# Line-profile approach: Lorentz profile and non-resonant shift

An ion in its ground state scatters a photon of energy $\omega$ elastically. An excited level appears in the amplitude as a complex pole, which defines the energy and the width of the level. We derive the pole, the Lorentz profile, and the distance between the pole and the maximum of the cross-section.

## 1. Premises and conventions

Units: $\hbar=c=1$. The electron has mass $m$ and charge $e$, $\alpha$ is the fine-structure constant, and $Z$ is the nuclear charge number. A prime denotes a derivative with respect to energy.

**P1. Furry picture.** $H=H_0+V$. The operator $H_0$ describes free photons and electrons in the Coulomb field of a fixed nucleus. Its ion states $|n\rangle$, of energy $E_n$, are antisymmetrised products of Dirac–Coulomb orbitals with definite $J$, $M$ and parity. States with additional electron–positron pairs are included. In the Coulomb gauge

$$V=V_1+W,\qquad V_1=-\int \mathbf j\cdot\mathbf A\,d^3r .$$

$V_1$ is of order $e$ and creates or annihilates one photon. The Hermitian operator $W$ starts at order $e^2$ and contains the instantaneous Coulomb interaction and the renormalisation counterterms.

**P2. Ground state.** The state $|0\rangle$ is stable, with $J=0$ and even parity. Vacuum diagrams and insertions on the external lines are taken as summed, so $E_0$ is the full ground-state energy. The total energy is $E=E_0+\omega$.

**P3. Observable.** Photon states are multipole waves normalised to $\delta(\omega-\tilde\omega)$. For a $J=0$ target, conservation of angular momentum and parity makes the elastic $S$ matrix diagonal in the multipoles. We follow the electric-dipole (E1) wave with $M=0$ and write $|i\rangle=|0;\omega\rangle$ for both the incoming and the outgoing state. The partial-wave formula gives

$$S=1-2\pi i\,T,\qquad \sigma=\frac{3\pi}{2\omega^2}\,|1-S|^2=\frac{6\pi^3}{\omega^2}\,|T|^2 . \tag{1}$$

Here $\sigma$ is the E1 part of the elastic cross-section, integrated over angles. The other multipoles are orthogonal to this wave and add to $\sigma$ without interference.

**P4. Isolated line.** The resonant level $a$ has $J=1$, odd parity and excitation energy $\omega_a=E_a-E_0$. Let $\Lambda$ be the smaller of $\omega_a$ and the distance to the nearest other level of this symmetry. Level shifts and widths are small compared with $\Lambda$. Apart from the pole of $a$, all functions of $E$ are taken to be analytic near $E_a$ and to vary on the scale $\Lambda$ or more slowly. Emission thresholds closer to $E_a$ than $\Lambda$ are left out.

## 2. Summing the self-energy insertions

The amplitude is $T=\langle i|\hat T|i\rangle$, with the Born series

$$\hat T=V+VG_0V+VG_0VG_0V+\dots,\qquad G_0=\frac1{E-H_0+i0}. \tag{2}$$

The propagator $G_0$ is singular at resonance when the intermediate state is $|a\rangle$ without a photon. Separate this state with the projectors $P=|a\rangle\langle a|$ and $Q=1-P$, both of which commute with $G_0$. Collect all chains that avoid it:

$$R(E)=V+VQG_0V+VQG_0VQG_0V+\dots \tag{3}$$

Put $G_0=PG_0+QG_0$ into (2) and cut each term at every factor $PG_0$. Each piece between two cuts is a term of (3), and each sequence of pieces occurs once. Hence

$$\hat T=R+R\,PG_0\,R+R\,PG_0\,R\,PG_0\,R+\dots$$

Three matrix elements of $R$ occur:

- the self-energy $\Sigma_{aa}(E)=\langle a|R|a\rangle$;
- the product of the emission and absorption vertices, $N(E)=\langle i|R|a\rangle\langle a|R|i\rangle$;
- the non-resonant amplitude $R_{ii}(E)=\langle i|R|i\rangle$.

With $PG_0=P/(E-E_a)$ the series becomes

$$T=R_{ii}+\frac{N}{E-E_a}\sum_{p=0}^{\infty}\left(\frac{\Sigma_{aa}}{E-E_a}\right)^{p}. \tag{4}$$

The term with $p$ insertions has a pole of order $p+1$ at $E_a$, so every truncation diverges at the line. For $|E-E_a|>|\Sigma_{aa}|$ the geometric series converges to

$$\boxed{\,T=R_{ii}(E)+\frac{N(E)}{\omega+E_0-E_a-\Sigma_{aa}(E)}\,} \tag{5}$$

The summed propagator $g=(E-E_a-\Sigma_{aa})^{-1}$ solves the Dyson equation $g=g_0+g_0\Sigma_{aa}g$ with $g_0=(E-E_a)^{-1}$. This equation carries no convergence condition, and by P4 its solution continues (5) analytically into the centre of the line.

## 3. Level shift, width and Lorentz profile

To order $e^2$, definition (3) gives

$$\Sigma_{aa}(E)=W_{aa}+\sum_{n,\mu}\int_0^\infty dk\,\frac{|\langle n;k,\mu|V_1|a\rangle|^2}{E-E_n-k+i0}, \tag{6}$$

where $k$ is the energy of the virtual photon and $\mu$ labels its multipole. Apply the Sokhotski–Plemelj formula, $1/(y+i0)=\mathrm{PV}(1/y)-i\pi\delta(y)$. At $E=E_a$ the delta function requires $k=E_a-E_n>0$, so it selects the states below $a$:

$$\Sigma_{aa}(E_a)=L_a-\tfrac i2\Gamma_a ,$$

$$L_a=W_{aa}+\sum_{n,\mu}\mathrm{PV}\!\int_0^\infty dk\,\frac{|\langle n;k,\mu|V_1|a\rangle|^2}{E_a-E_n-k},$$

$$\Gamma_a=2\pi\sum_{E_n<E_a}\sum_\mu|\langle n;E_a-E_n,\mu|V_1|a\rangle|^2 . \tag{7}$$

The real part $L_a$ is the **level shift**. It comprises electron self-energy, vacuum polarisation and one-photon exchange between the electrons, and the counterterms in $W$ make it finite. The **width** $\Gamma_a$ is the golden-rule decay rate.

Define the absorption amplitudes and the partial widths for the ground-state channel:

$$v_n(\omega)=\langle n|V_1|i\rangle,\qquad \Gamma_{n0}=2\pi|v_n(\omega_a)|^2 .$$

At lowest order $N=|v_a|^2$, and $\Gamma_{a0}$ is the term $n=0$ of (7).

The **resonance approximation** consists of two steps: drop $R_{ii}$, and evaluate $N$, $\Sigma_{aa}$ and the factor $1/\omega^2$ at $\omega_a$. With the detuning $x=\omega+E_0-E_a-L_a$, equation (5) becomes $2\pi T=\Gamma_{a0}/(x+i\Gamma_a/2)$. Equation (1) then gives

$$\sigma_L=\frac{3\pi^2}{\omega_a^2}\,\frac{\Gamma_{a0}^2}{\Gamma_a}\,\mathcal L(x),\qquad \mathcal L(x)=\frac1{2\pi}\,\frac{\Gamma_a}{x^2+\Gamma_a^2/4}. \tag{8}$$

The substitution $x=(\Gamma_a/2)\tan\theta$ turns $\mathcal L\,dx$ into $d\theta/\pi$, so $\mathcal L$ has unit area. It is even in $x$, peaks at $x=0$ and falls to half its height at $x=\pm\Gamma_a/2$. In this approximation the real part of $\Sigma_{aa}$ fixes the position of the line and the imaginary part fixes its full width at half maximum.

## 4. Pole and background

Beyond the resonance approximation we define the level by the pole of (5):

$$z_a=E_a+\Sigma_{aa}(z_a),\qquad z_a\equiv\mathcal E_a-\tfrac i2\Gamma . \tag{9}$$

Here $\Sigma_{aa}$ is continued from the upper half-plane. Equation (9) contains neither $N$ nor $R_{ii}$, so $z_a$ is independent of how the level is excited. One iteration gives $\mathcal E_a=E_a+L_a$ and $\Gamma=\Gamma_a$ at order $e^2$.

From now on the detuning is counted from the pole:

$$x=E-\mathcal E_a,\qquad y=E-z_a=x+\tfrac i2\Gamma .$$

Expand the numerator and the denominator of (5) about $z_a$:

$$N(E)=N+N'y+\dots,\qquad E-E_a-\Sigma_{aa}(E)=(1-\Sigma_{aa}')\,y-\tfrac12\Sigma_{aa}''\,y^2+\dots$$

Division gives the Laurent series

$$T=\frac ry+B+O(y), \tag{10}$$

$$r=\frac{N}{1-\Sigma_{aa}'},\qquad B=R_{ii}+\frac{N'}{1-\Sigma_{aa}'}+\frac{N\,\Sigma_{aa}''}{2(1-\Sigma_{aa}')^2},$$

with all functions taken at $z_a$. Each of $N$, $R_{ii}$ and $\Sigma_{aa}$ starts at order $e^2$. At lowest order, therefore,

$$\beta\equiv\frac Br=\frac{R_{ii}(E_a)+N'(E_a)}{N(E_a)}, \tag{11}$$

and the coupling $e$ cancels. So $\beta$ can be read from the amplitude of order $e^2$: it is the constant term at the pole $E_a$, divided by the residue.

At this order the non-resonant amplitude is

$$R_{ii}(E)=\sum_{n\ne a}\frac{|v_n|^2}{E-E_n}+X(E). \tag{12}$$

The sum runs over photon-free states with $J=1$ and odd parity. The term $X$ collects the processes in which emission precedes absorption. Their denominators $E_0-\omega-E_n$ are negative and produce no resonance.

## 5. Displacement of the maximum

Insert (10) into (1), and expand $1/\omega^2$ about the centre of the line:

$$\sigma\propto\left(1-\frac{2x}{\omega_a}\right)\frac{|1+\beta y|^2}{x^2+\Gamma^2/4}.$$

Take $|x|$ of order $\Gamma$ or less, and suppose

$$\epsilon=\Gamma\max\left(|\beta|,\,1/\Lambda\right)\ll1 .$$

By P4 the terms omitted from (10) are of relative order $\epsilon^2$. The interference of the pole with the background gives

$$|1+\beta y|^2=1+2x\,\mathrm{Re}\,\beta-\Gamma\,\mathrm{Im}\,\beta+O(\epsilon^2).$$

The constant $-\Gamma\,\mathrm{Im}\,\beta$ changes the height of the line. Dividing it out changes the term linear in $x$ at order $\epsilon^2$. To first order the profile is thus

$$\sigma\propto\frac{1+\eta x}{x^2+\Gamma^2/4},\qquad \eta=2\,\mathrm{Re}\,\beta-\frac2{\omega_a}. \tag{13}$$

This is a Lorentz profile plus a part that is odd in $x$. Its derivative vanishes where

$$\eta x^2+2x-\tfrac14\eta\Gamma^2=0 .$$

The root inside the line is $x=\big(\sqrt{1+\eta^2\Gamma^2/4}-1\big)/\eta$. Expanding the square root gives $x=\eta\Gamma^2/8$, the **non-resonant shift**:

$$\boxed{\,\delta\equiv E_{\max}-\mathcal E_a=\frac{\Gamma^2}{4}\left(\mathrm{Re}\,\beta-\frac1{\omega_a}\right)+O(\epsilon^2\Gamma)\,} \tag{14}$$

The remainder follows because the omitted terms of the numerator have a slope of order $\epsilon^2/\Gamma$, which adds to $\eta$.

**Other definitions of the line centre.** Set the right side of (13) equal to $h=4\lambda/\Gamma^2$, which to first order is the fraction $\lambda$ of its maximum, with $\lambda$ of order one. The two crossing points solve

$$hx^2-\eta x+\tfrac14h\Gamma^2-1=0 .$$

Their midpoint is $\eta/(2h)=\delta/\lambda$. The midpoint at half height is therefore displaced by $2\delta$. The non-resonant shift depends on how the centre is defined, whereas the pole (9) does not.

**One neighbouring level.** Let $b$ have the symmetry of $a$, and let $\Delta=E_b-E_a$. Its term in (12) equals $-|v_b|^2/\Delta$ at $E=E_a$. By (11) it contributes $-\Gamma_{b0}/(\Gamma_{a0}\Delta)$ to $\beta$, and by (14)

$$\delta_b=-\frac{\Gamma_a^2}{4\Delta}\,\frac{\Gamma_{b0}}{\Gamma_{a0}}. \tag{15}$$

For comparable partial widths this is of order $\Gamma^2/\Delta$. Its sign is opposite to that of $\Delta$: counted from the pole, the maximum moves away from the neighbour. A level with another $J$ or parity is absent from the sum in (12) and gives no such term in the angle-integrated cross-section.

## 6. Two levels in closed form

A model that can be summed completely checks (15). Its premises are:

- $P$ projects on both $a$ and $b$, and the remaining non-resonant amplitude is dropped.
- The ground-state channel is the single open one, so $\Gamma_{n0}=\Gamma_n$.
- The amplitudes $v_n$ and the Hermitian part of the matrix $\Sigma$ are constant.
- That Hermitian part is diagonalised together with $H_0$, so in this section $E_a$ and $E_b$ include it. We take $\Delta>0$.

Choose the phases of the two states so that $u_n=\sqrt{2\pi}\,v_n=\sqrt{\Gamma_n}$ is real. The step from (6) to (7), applied to each matrix element, gives the remaining part of the self-energy:

$$\Sigma_{nn'}=-\tfrac i2\,u_nu_{n'} .$$

This matrix has rank one. A chain of insertions therefore factorises into powers of

$$F(E)=\frac{\Gamma_a}{E-E_a}+\frac{\Gamma_b}{E-E_b},$$

and each insertion supplies a factor $-iF/2$. Summing as in (4),

$$2\pi T=\frac{F}{1+iF/2},\qquad S=\frac{1-iF/2}{1+iF/2},\qquad |2\pi T|^2=\frac{4}{1+4/F^2}. \tag{16}$$

**Maximum.** For real $E$ the function $F$ is real, so $|S|=1$. The quantity $|2\pi T|^2$ reaches its upper bound 4 where $F$ diverges. The maximum of $|T|^2$ that belongs to level $a$ lies at $E=E_a$.

**Pole.** Multiply $1+iF/2=0$ by $(z-E_a)(z-E_b)$ and rearrange:

$$\left(z-E_a+\tfrac i2\Gamma_a\right)\left(z-E_b+\tfrac i2\Gamma_b\right)=-\tfrac14\Gamma_a\Gamma_b .$$

With the principal square root, the solution near $E_a$ is

$$z_a-E_a=\tfrac12\left(\tilde\Delta-\sqrt{\tilde\Delta^2+2i\Gamma_a\Delta}\right),\qquad \tilde\Delta=\Delta-\tfrac i2(\Gamma_a+\Gamma_b). \tag{17}$$

For small widths the second bracket of the quadratic equation is $-\Delta+O(\Gamma)$, whence

$$z_a=E_a-\tfrac i2\Gamma_a+\frac{\Gamma_a\Gamma_b}{4\Delta}+O(\Gamma^3/\Delta^2). \tag{18}$$

The maximum of $|T|^2$ thus lies at $E_a-\mathcal E_a=-\Gamma_a\Gamma_b/(4\Delta)$ from the pole. This is (15) with $\Gamma_{n0}=\Gamma_n$.

The third term of (18) equals $\Sigma_{ab}\Sigma_{ba}/(E_a-E_b)$, a level shift of order $e^4$. It has the same magnitude as $\delta_b$, and in this one-channel model the two cancel in the position of the maximum. Consequently $\delta$ must be added to the pole energy $\mathcal E_a$ including its $e^4$ terms. Adding it to the first-order energy $E_a+L_a$ would miss a term of the same size.

## 7. Orders in $Z\alpha$: the $1s2p$ levels

Premises of this section: two independent electrons, a point nucleus, level shifts of order $e^2$ set to zero, and each quantity at its own leading order in $Z\alpha$.

The configuration $1s2p_{1/2}$ has $J=0,1$, and $1s2p_{3/2}$ has $J=1,2$. The two levels in the E1 wave are

$$a=(1s2p_{1/2})_{J=1},\qquad b=(1s2p_{3/2})_{J=1}.$$

### Energies

With $\gamma=\sqrt{1-(Z\alpha)^2}$, the Dirac energies of $1s$, $2p_{1/2}$ and $2p_{3/2}$ are $m\gamma$, $m\sqrt{(1+\gamma)/2}$ and $m\sqrt{1-(Z\alpha)^2/4}$. The energy of the spectator $1s$ electron cancels in the differences:

$$\omega_a=m\left[\sqrt{\tfrac{1+\gamma}2}-\gamma\right]\simeq\tfrac38\,m(Z\alpha)^2,$$

$$\Delta=m\left[\sqrt{1-\tfrac14(Z\alpha)^2}-\sqrt{\tfrac{1+\gamma}2}\right]\simeq\tfrac1{32}\,m(Z\alpha)^4 . \tag{19}$$

### Widths

In the dipole limit the golden rule (7) gives

$$\Gamma_{n0}=\tfrac43\alpha\,\omega_a^3|d_n|^2,\qquad d_n=\langle n|z_1+z_2|0\rangle ,$$

where $z_1$ and $z_2$ are the electron coordinates along the quantisation axis. In the length unit $1/(mZ\alpha)$ the radial functions of $1s$ and $2p$ are $2e^{-\rho}$ and $\rho e^{-\rho/2}/(2\sqrt6)$, and the angular factor is $1/\sqrt3$. The one-electron dipole element and width are then

$$d=\frac1{mZ\alpha}\,\frac1{\sqrt{18}}\int_0^\infty\rho^4e^{-3\rho/2}\,d\rho=\frac{2^7\sqrt2}{3^5\,mZ\alpha},$$

$$\Gamma_1=\tfrac43\alpha\,\omega_a^3d^2=\left(\tfrac23\right)^8\alpha(Z\alpha)^4m . \tag{20}$$

The dipole operator does not act on spin, so it connects the singlet ground state to the ${}^1P_1$ component of $a$ and $b$. The symmetric spatial function of ${}^1P_1$ gives the matrix element $(d+d)/\sqrt2=\sqrt2\,d$. Hence $|d_n|^2=2w_nd^2$, where $w_n$ is the singlet weight of level $n$.

The operator $\mathbf l\cdot\mathbf s$ of the $2p$ electron has the eigenvalue $-1$ in $a$ and $\tfrac12$ in $b$. Its mean value in a spin singlet is zero. So $-w_a+\tfrac12w_b=0$ and $w_a+w_b=1$, which gives $w_a=\tfrac13$ and $w_b=\tfrac23$.

Dipole decays within the second shell release at most the energy $\Delta$. By the cubic energy dependence of the rate they are smaller by a factor of order $(Z\alpha)^6$, and they drop out at leading order. Therefore

$$\Gamma_a=\Gamma_{a0}=\tfrac23\Gamma_1,\qquad \Gamma_b=\Gamma_{b0}=\tfrac43\Gamma_1 . \tag{21}$$

The ratio $\Gamma_b/\Delta=\tfrac{2^7}{3}\left(\tfrac23\right)^8\alpha$ equals 0.0121 for every $Z$. Both widths are thus small compared with $\Delta$, as P4 requires.

### Background

In the dipole limit the amplitude of order $e^2$ is given by the Kramers–Heisenberg formula. With $\omega_n=E_n-E_0$ and the normalisation (1) it reads

$$2\pi T=\tfrac43\alpha\,\omega^3\sum_n|d_n|^2\left[\frac1{\omega-\omega_n}-\frac1{\omega+\omega_n}\right]. \tag{22}$$

Its residue at $\omega_a$ is $\Gamma_{a0}$, as required. The constant term at this pole has three sources: the derivative of $\omega^3$, the second fraction for $n=a$, and all terms with $n\neq a$. Dividing by the residue,

$$\beta=\frac3{\omega_a}-\frac1{2\omega_a}+\sum_{n\ne a}\frac{|d_n|^2}{|d_a|^2}\left[\frac1{\omega_a-\omega_n}-\frac1{\omega_a+\omega_n}\right].$$

Level $b$ has $|d_b|^2/|d_a|^2=2$. Its first fraction gives $-2/\Delta$, and its second gives $-1/\omega_a$ at leading order. Thus

$$\beta=-\frac2\Delta+\beta_{\rm far},\qquad \beta_{\rm far}=\frac3{2\omega_a}+\sum_{n\ne a,b}\frac{|d_n|^2}{|d_a|^2}\,\frac{2\omega_n}{\omega_a^2-\omega_n^2}. \tag{23}$$

The remaining states are $1s\,\nu p$ with $\nu\ge3$ and the $p$ continuum. Introduce the one-electron oscillator strengths $f_\nu=2m\omega_\nu|\langle\nu p_0|z|1s\rangle|^2$. Each singlet carries twice the one-electron squared dipole element, so $2\omega_n|d_n|^2=2f_\nu/m$. Likewise $|d_a|^2=\tfrac23d^2=f_2/(3m\omega_a)$. Substitution in (23) gives

$$\beta_{\rm far}=\frac1{\omega_a}\left(\frac32-\frac{6Y}{f_2}\right),$$

$$Y=\sum_{\nu\ge3}\frac{f_\nu}{\frac{16}9(1-\nu^{-2})^2-1}+\int_0^\infty\frac{(df/dq)\,dq}{\frac{16}9(1+q^2)^2-1}. \tag{24}$$

Here $q$ is the momentum of the continuum electron in units of $mZ\alpha$. We have used $\omega_\nu/\omega_a=\tfrac43(1-\nu^{-2})$ for bound states and $\tfrac43(1+q^2)$ in the continuum. The oscillator strengths are those of the hydrogenic Lyman series and its continuum:

$$f_\nu=\frac{2^8}3\,\frac{\nu^5\,e^{-4\nu\,\mathrm{artanh}(1/\nu)}}{(\nu^2-1)^4},\qquad \frac{df}{dq}=\frac{2^8}3\,\frac{q\,e^{-4\arctan(q)/q}}{(1+q^2)^4\,(1-e^{-2\pi/q})}.$$

They are positive and add up to 1 by the Thomas–Reiche–Kuhn sum rule. The denominators in (24) are bounded below by their positive value at $\nu=3$, so $Y$ is finite. Neither $Y$ nor $f_2$ depends on $Z$. Evaluation gives $Y=$ 0.501 and $f_2=$ 0.416.

### The two parts of the shift

Insert (23) into (14) and write $\delta=\delta_{\rm fs}+\delta_{\rm far}$. The fine-structure neighbour gives, with (19)–(21),

$$\delta_{\rm fs}=-\frac{\Gamma_a\Gamma_b}{4\Delta}=-\frac{2\Gamma_1^2}{9\Delta}\simeq-\frac{2^{22}}{3^{18}}\,\alpha^2(Z\alpha)^4\,m . \tag{25}$$

The rest of the background, together with the term $-1/\omega_a$ of (14), gives

$$\delta_{\rm far}=\frac{\Gamma_a^2}{4\omega_a}\left(\frac12-\frac{6Y}{f_2}\right)\simeq\left(\frac23\right)^{19}\left(\frac12-\frac{6Y}{f_2}\right)\alpha^2(Z\alpha)^6\,m . \tag{26}$$

The numerical coefficients in (25) and (26) are −0.0108 and −0.00303. Each part is given at its own leading order, so corrections of relative order $(Z\alpha)^2$ to (25) are not included.

Both parts have the form $\Gamma^2/\Delta E$, with $\Gamma^2\sim\alpha^2(Z\alpha)^8m^2$. With $c$ restored:

- an interval $\Delta E\sim(Z\alpha)^2mc^2$ between shells gives a shift of order $\alpha^2(Z\alpha)^6mc^2$;
- a fine-structure interval $\Delta E\sim(Z\alpha)^4mc^2$ gives a shift of order $\alpha^2(Z\alpha)^4mc^2$.

## 8. Numerical illustration: Pb$^{80+}$

Take $Z=$ 82, so that $Z\alpha=$ 0.598, and consider the line $1s^2\to(1s2p_{1/2})_{J=1}$. The model has a point nucleus and independent electrons, with $\omega_a$ and $\Delta$ from the unexpanded Dirac expressions (19). The Hermitian part of $\Sigma$ at order $e^2$ is assumed to be zero. The widths, $\beta_{\rm far}$ and $\delta_{\rm far}$ are assumed to keep their leading-order forms. All values below are those of this model.

| Quantity | Source | Value |
|---|---|---|
| Excitation energy $\omega_a$ | (19) | 75.5 keV |
| Interval $\Delta$ | (19) | 2.65 keV |
| Width $\Gamma_a$ | (20), (21) | 12.4 eV |
| Width $\Gamma_b$ | (20), (21) | 24.9 eV |
| Expansion parameter $\epsilon=\Gamma_a\lvert\beta\rvert$ | (23), (24) | 0.0104 |
| $\delta_{\rm fs}=-\Gamma_a\Gamma_b/(4\Delta)$ | (25), Dirac $\Delta$ | −29.2 meV |
| $\delta_{\rm far}$ | (26), last form | −3.78 meV |
| $\delta=\delta_{\rm fs}+\delta_{\rm far}$ | (14) | −32.9 meV |

The condition $\epsilon\ll1$ is met. For the two levels alone, the closed form (17) puts the pole 29.152 meV above the maximum of $|T|^2$, and the first-order formula (25) gives 29.152 meV for the same distance.

Both parts of the shift are negative, and the fine-structure part is the larger: $\delta_{\rm far}/\delta_{\rm fs}=$ 0.130. The maximum of the cross-section lies 32.9 meV below the pole energy $\mathcal E_a$, a fraction 0.00265 of the line width. The midpoint at half height lies 65.9 meV below $\mathcal E_a$.

The magnitudes of the two parts of the shift are plotted against $Z$ for the same line and model, with Pb$^{80+}$ marked. At leading order $|\delta_{\rm fs}|$ grows as $Z^4$ and $|\delta_{\rm far}|$ as $Z^6$, which gives straight lines on the logarithmic axes. The unexpanded Dirac interval $\Delta$ lowers $|\delta_{\rm fs}|$ at large $Z$, but the fine-structure part remains the larger over the whole range shown.

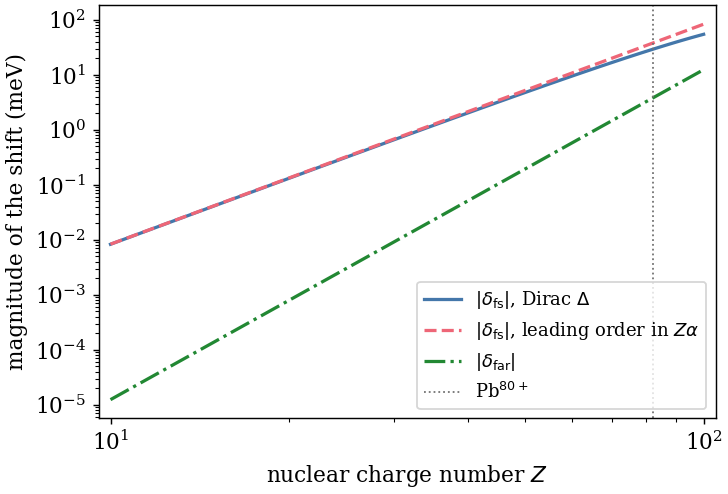

